# Pattern shift through focus from dipole pole imbalance

**Result to be derived.** Lines of pitch $p$ are imaged by two beams from each pole of a dipole. The poles carry relative powers $(1+b)/2$ and $(1-b)/2$, and each is displaced outward by the numerical aperture $\delta$ from the optimum tilt. At defocus $z$ in a medium of index $n$, the paraxial pattern shift is

$$|\Delta x|=\frac{p}{2\pi}\,\bigl|\arctan(b\tan\psi)\bigr|,\qquad \psi=\frac{2\pi\,\delta\,z}{n\,p},\qquad |\psi|<\frac{\pi}{2}.$$

The derivation keeps the unexpanded defocus phase as long as possible, so that the paraxial step is a separate one.

## 1. Premises and conventions

**Coordinates.** Lines run along $y$ and repeat along $x$. All lengths are in image scale: the demagnification is absorbed, and the image axis is oriented like the mask axis. Light travels toward $+z$, with time factor $e^{-i\omega t}$. Best focus is $z=0$. The vacuum wavelength is $\lambda$.

**Direction variable.** A plane wave in the image space is labelled by $s=n\sin\vartheta$, with $\vartheta$ its angle from the axis in the $xz$ plane. This $s$ is in units of numerical aperture. The wave is

$$\exp\!\left[\frac{2\pi i}{\lambda}\bigl(s\,x+q(s)\,z\bigr)\right],\qquad q(s)=\sqrt{n^2-s^2}.$$

The root follows from the wave equation, which fixes the length of the wave vector at $2\pi n/\lambda$.

**Premises.**

1. The image space is homogeneous, with real index $n$ and no reflected wave.
2. The electric field points along $y$ for all beams. Fields then add as scalars, and the intensity is taken as $|E|^2$.
3. The mask is thin: its transmission does not depend on the illumination angle. It is real and even about $x=0$, the centre of a line or a space.
4. The pupil function $P(s)$ is real and even. Angle-dependent amplitude factors are included in it. There is no aberration besides defocus.
5. Each pole is small enough to be represented by one direction. The two poles are mutually incoherent.
6. The numerical aperture $\mathrm{NA}<n$ passes two orders per pole, under the condition derived in Section 2.

**Mask spectrum.** By premise 3,

$$t(x)=\sum_m a_m e^{2\pi i m x/p},\qquad a_{-m}=a_m\ \text{real}.$$

We need $a_0\neq0$ and $a_1\neq0$.

## 2. Which orders pass

Illumination with direction $s$ multiplies $t(x)$ by $e^{2\pi i s x/\lambda}$. Order $m$ therefore leaves with direction

$$s_m=s+\frac{m\lambda}{p}.$$

**Optimum tilt.** Orders $0$ and $-1$ have equal $q$ if $s_0^2=s_{-1}^2$. With distinct directions this requires $s=-(s-\lambda/p)$, so

$$s=\sigma\equiv\frac{\lambda}{2p}.$$

The two beams then lie symmetrically about the axis and acquire the same phase on defocus.

**Displaced poles.** Let $0\le\delta<\sigma$. Outward displacement puts the poles at $+(\sigma+\delta)$ and $-(\sigma+\delta)$. Since $\lambda/p=2\sigma$, the orders are:

| Pole | Order $0$ | Other order passed |
|---|---|---|
| $+$ | $+(\sigma+\delta)$ | $m=-1$: $-(\sigma-\delta)$ |
| $-$ | $-(\sigma+\delta)$ | $m=+1$: $+(\sigma-\delta)$ |

For the $+$ pole, the next orders on the two sides are $m=+1$ at $3\sigma+\delta$ and $m=-2$ at $-(3\sigma-\delta)$. The one nearer to the axis has magnitude $3\sigma-\delta$. Orders further out have larger magnitudes. The $-$ pole is the mirror image. Two-beam imaging thus requires

$$\sigma+\delta\le \mathrm{NA}<3\sigma-\delta .$$

## 3. Image from one pole

Write

$$q_>=q(\sigma+\delta),\quad q_<=q(\sigma-\delta),\quad P_>=P(\sigma+\delta),\quad P_<=P(\sigma-\delta).$$

The subscript refers to the size of the direction variable. For nonzero $\delta$, $q_><q_<$.

**The $+$ pole.** At unit illumination power,

$$E_+=a_0P_>\,e^{\frac{2\pi i}{\lambda}[(\sigma+\delta)x+q_>z]}
+a_1P_<\,e^{\frac{2\pi i}{\lambda}[-(\sigma-\delta)x+q_<z]} .$$

Use $|u+v|^2=|u|^2+|v|^2+2\,\mathrm{Re}(uv^*)$. The phase of $uv^*$ is

$$\frac{2\pi}{\lambda}\bigl[2\sigma x+(q_>-q_<)z\bigr]=\varphi-\psi,$$

with the definitions

$$\varphi=\frac{2\pi x}{p},\qquad
\psi=\frac{2\pi z}{\lambda}\,(q_<-q_>).$$

The first follows from $2\sigma/\lambda=1/p$. Hence

$$I_+=A+B\cos(\varphi-\psi),$$

$$A=a_0^2P_>^2+a_1^2P_<^2,\qquad B=2a_0a_1P_>P_< .$$

**The $-$ pole.** Both transverse directions change sign. The values of $q$ do not, because $q$ is even. The amplitudes do not, because $P$ is even and $a_{-1}=a_1$. The phase of $uv^*$ becomes $-\varphi-\psi$, and the cosine is even, so

$$I_-=A+B\cos(\varphi+\psi).$$

The two poles give equal backgrounds and equal modulation amplitudes. Their fringes move in opposite directions through focus.

## 4. The defocus phase

Multiply and divide the difference of roots by their sum:

$$q_<-q_>=\frac{q_<^2-q_>^2}{q_<+q_>}
=\frac{(\sigma+\delta)^2-(\sigma-\delta)^2}{q_<+q_>}
=\frac{4\sigma\delta}{q_<+q_>} .$$

Insert $\sigma=\lambda/(2p)$:

$$\boxed{\;\psi=\frac{4\pi\,\delta\,z}{p\,(q_<+q_>)}\;}$$

No small-angle step has been used so far.

**Geometric check.** The fringe of the $+$ pole satisfies $\varphi=\psi$ at its centre. Its position is therefore

$$x_+=\frac{p\,\psi}{2\pi}=\frac{2\delta}{q_<+q_>}\,z .$$

Let the two beams make angles $\vartheta_1$ and $-\vartheta_2$ with the axis. Then $2\delta=n(\sin\vartheta_1-\sin\vartheta_2)$ and $q_<+q_>=n(\cos\vartheta_1+\cos\vartheta_2)$. The sum formulas give

$$\frac{x_+}{z}=\frac{\sin\vartheta_1-\sin\vartheta_2}{\cos\vartheta_1+\cos\vartheta_2}
=\tan\frac{\vartheta_1-\vartheta_2}{2}.$$

The fringe planes follow the bisector of the two beams. This confirms both the factor and the sign.

**Paraxial limit.** For $(\sigma+\delta)^2\ll n^2$, expand to first order in the squares of the directions:

$$q(s)\simeq n-\frac{s^2}{2n}.$$

Then

$$q_<-q_>\simeq\frac{4\sigma\delta}{2n}=\frac{\lambda\delta}{np},
\qquad
\boxed{\;\psi\simeq\psi_{\rm p}=\frac{2\pi\,\delta\,z}{n\,p}\;}$$

The wavelength has cancelled. The ratio of the unexpanded phase to the paraxial one is

$$\frac{\psi}{\psi_{\rm p}}=\frac{2n}{q_<+q_>} .$$

This ratio exceeds 1 for the oblique beams considered here, since $q_>$ is smaller than $n$ and $q_<$ does not exceed $n$. The paraxial formula therefore understates the phase magnitude when $\delta z\ne0$.

## 5. Sum of the two poles

Let $-1\le b\le1$. The $+$ pole has weight $(1+b)/2$ and the $-$ pole has weight $(1-b)/2$. Incoherent poles add in intensity:

$$I=\frac{1+b}{2}I_++\frac{1-b}{2}I_- .$$

The weights sum to 1, so the background remains $A$. For the modulation, use

$$\cos(\varphi\mp\psi)=\cos\varphi\cos\psi\pm\sin\varphi\sin\psi .$$

The coefficient of $\cos\varphi\cos\psi$ is the sum of the weights, 1. The coefficient of $\sin\varphi\sin\psi$ is their difference, $b$. Therefore

$$I=A+B\,[\cos\psi\cos\varphi+b\sin\psi\sin\varphi].$$

**One cosine.** Define $C\ge0$ and $\theta$ by

$$C\cos\theta=\cos\psi,\qquad C\sin\theta=b\sin\psi .$$

Squaring and adding gives

$$C=\sqrt{\cos^2\psi+b^2\sin^2\psi}.$$

The bracket is now $C(\cos\theta\cos\varphi+\sin\theta\sin\varphi)$, so

$$I=A+BC\cos(\varphi-\theta).$$

**Branch.** For $|\psi|<\pi/2$, $\cos\psi>0$. Then $C>0$ and $\cos\theta>0$, which places $\theta$ between $-\pi/2$ and $\pi/2$ on the branch that vanishes at focus. Dividing the two definitions gives

$$\theta=\arctan(b\tan\psi).$$

## 6. From phase to pattern shift

The modulation is a cosine centred at $\varphi=\theta$. Since $\varphi=2\pi x/p$,

$$\boxed{\;\Delta x=\frac{p}{2\pi}\arctan(b\tan\psi),\qquad |\psi|<\frac{\pi}{2}\;}$$

Taking the modulus and inserting $\psi_{\rm p}$ gives the stated paraxial result.

**Threshold edges.** Let a printed edge lie where $I=\tau$, with $\tau$ constant. Then

$$\cos(\varphi-\theta)=\kappa,\qquad \kappa=\frac{\tau-A}{BC}.$$

For $|\kappa|<1$, two neighbouring edges are

$$x_{1,2}=\Delta x\pm\frac{p}{2\pi}\arccos\kappa .$$

Their midpoint is $\Delta x$ for every such threshold. Their separation depends on $C$. Defocus therefore has two distinct effects: $\theta$ moves the feature centre, and $C$ changes the feature width unless $\tau=A$.

**Sign.** For $\delta>0$, $z>0$ and $b>0$, $\Delta x$ is positive. The pattern moves toward the side to which the zero order of the stronger pole travels. Reversing the sign of $b$, $\delta$ or $z$ reverses $\Delta x$. An inward displacement therefore gives the same magnitude at the same $|\psi|$.

## 7. Limits and consequences

**Balanced poles.** For $b=0$, $\theta=0$ throughout $|\psi|<\pi/2$. The opposite fringe movements cancel in the centre position. They remain in the contrast factor, $C=\cos\psi$.

**One pole.** For $b=\pm1$, $C=1$ and $\theta=\pm\psi$. The fringe moves without loss of modulation, as Section 3 requires.

**Optimum tilt.** For $\delta=0$, $\psi=0$ at all $z$. There is no shift at any imbalance. The shift requires both errors together.

**Small defocus.** Expand the tangent and then the arctangent:

$$\theta=b\psi+\frac{b(1-b^2)}{3}\psi^3+O(\psi^5).$$

The leading paraxial shift is

$$\Delta x\simeq\frac{p}{2\pi}\,b\,\psi_{\rm p}=\frac{b\,\delta\,z}{n}.$$

The pitch has cancelled. This is the power-weighted mean of the two single-pole shifts $+\delta z/n$ and $-\delta z/n$.

**Growth away from focus.** Differentiate the phase:

$$\frac{d\theta}{d\psi}=\frac{b\sec^2\psi}{1+b^2\tan^2\psi}=\frac{b}{\cos^2\psi+b^2\sin^2\psi}=\frac{b}{C^2}.$$

Since $C^2\le1$, the slope is at least $b$ for $0<b<1$. Integrating from focus gives $\theta\ge b\psi$ for $0\le\psi<\pi/2$. Also $b\tan\psi\le\tan\psi$, so $\theta\le\psi$. Together,

$$b\psi\le\theta\le\psi .$$

The linear estimate is a lower bound on the shift, and the single-pole shift is an upper bound. For $0<b<1$ the slope rises because $C^2=1-(1-b^2)\sin^2\psi$ falls as $\psi$ grows from 0 to $\pi/2$.

**Edge of the range.** As $\psi\to\pi/2$ from below with $0<b<1$, $\theta\to\pi/2$ and $C\to b$. The shift tends to a quarter pitch, and the modulation is reduced to the fraction $b$ of its in-focus value. With $b=0$ the modulation vanishes there and no pattern position is defined.

The approach to a quarter pitch at the edge of the range is shown by the shift in units of the pitch, $\Delta x/p$, plotted against $\psi$ for four fixed imbalances $b$. With one pole, $b=1$, the shift grows linearly and bounds the other curves from above. The smaller $b$ is, the longer the shift stays small and the more steeply it rises just before $\psi=\pi/2$.

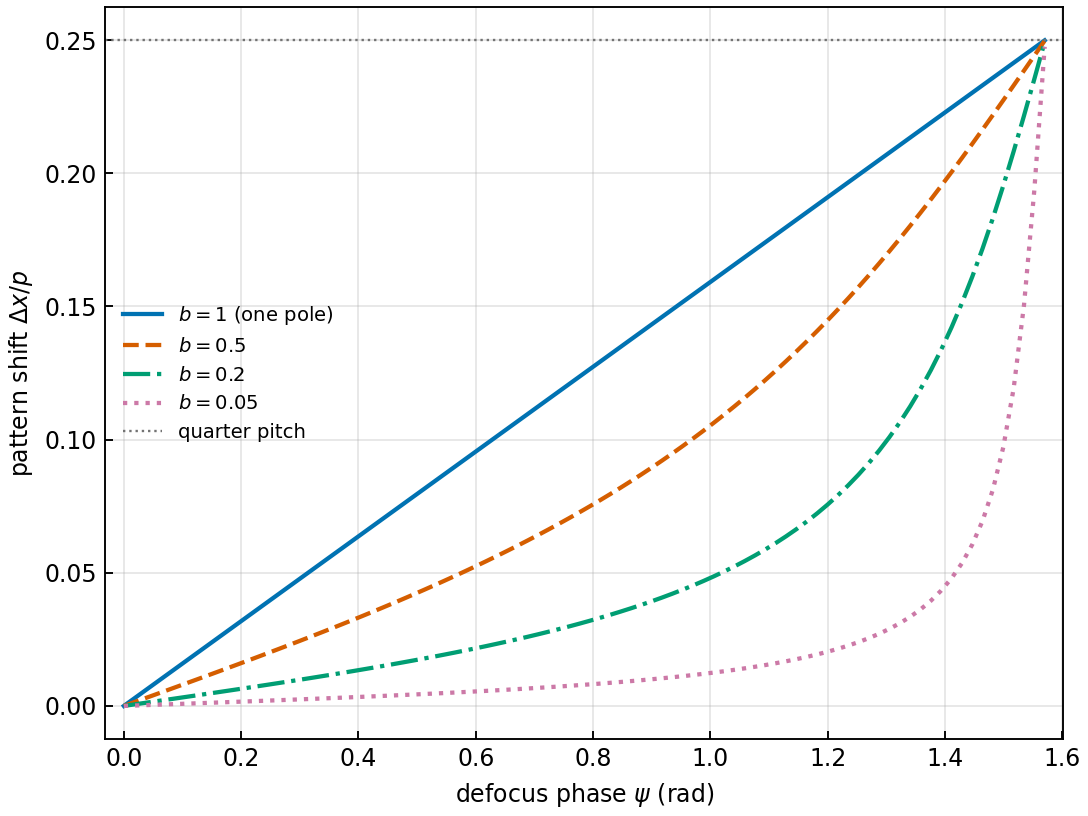

**Common displacement as a contrast case.** Displace both poles by $+\delta$ instead of outward. The poles are then at $\sigma+\delta$ and $-\sigma+\delta$. The first still gives $\cos(\varphi-\psi)$. For the second, order $0$ lies at $-(\sigma-\delta)$ and order $+1$ at $\sigma+\delta$. The phase of $uv^*$ is

$$-\varphi+\frac{2\pi z}{\lambda}(q_<-q_>)=-\varphi+\psi,$$

which also gives $\cos(\varphi-\psi)$, with the same $B$. Both fringes move together, and the shift is $p\psi/(2\pi)$ for every $b$. Outward displacement is different because its two fringe movements have opposite signs and leave the weighted difference $b$.

**Inverse relation.** If $\psi\ne0$ and the shift are known, then

$$b=\frac{\tan(2\pi\Delta x/p)}{\tan\psi}.$$

This follows from $\tan\theta=b\tan\psi$ on the same branch.

## 8. Numerical illustration

Take a model KrF exposure with pitch $p=$ 250 nm, imbalance $b=$ 0.05 and outward displacement $\delta=$ 0.03. The defocus is set to $z=$ 300 nm. The assumed vacuum wavelength is 248 nm, the assumed image-space index is 1, and the assumed numerical aperture is 0.7.

**Two-beam condition.** The optimum tilt is $\sigma=$ 0.496. The passed orders have magnitudes 0.526 and 0.466. The nearest rejected order has magnitude 1.46. The aperture lies between the passed and rejected values, so the condition of Section 2 holds.

**Pole powers.** The relative powers are 0.525 and 0.475.

**Phase and shift.** Evaluate the paraxial and unexpanded phases at the same defocus, then insert each into the boxed shift formula:

| Quantity | Paraxial | Unexpanded |
|---|---|---|
| $\psi$ (rad) | 0.226 | 0.261 |
| $\Delta x$ (nm) | 0.458 | 0.531 |

The phase ratio is 1.15. It differs from 1 because the squared relative directions $s^2/n^2$ of the two beams are 0.277 and 0.217, which the paraxial step treats as small. Under the plane-wave premises of Section 1, the model's shift is the unexpanded value, 0.531 nm; the paraxial formula gives 0.458 nm.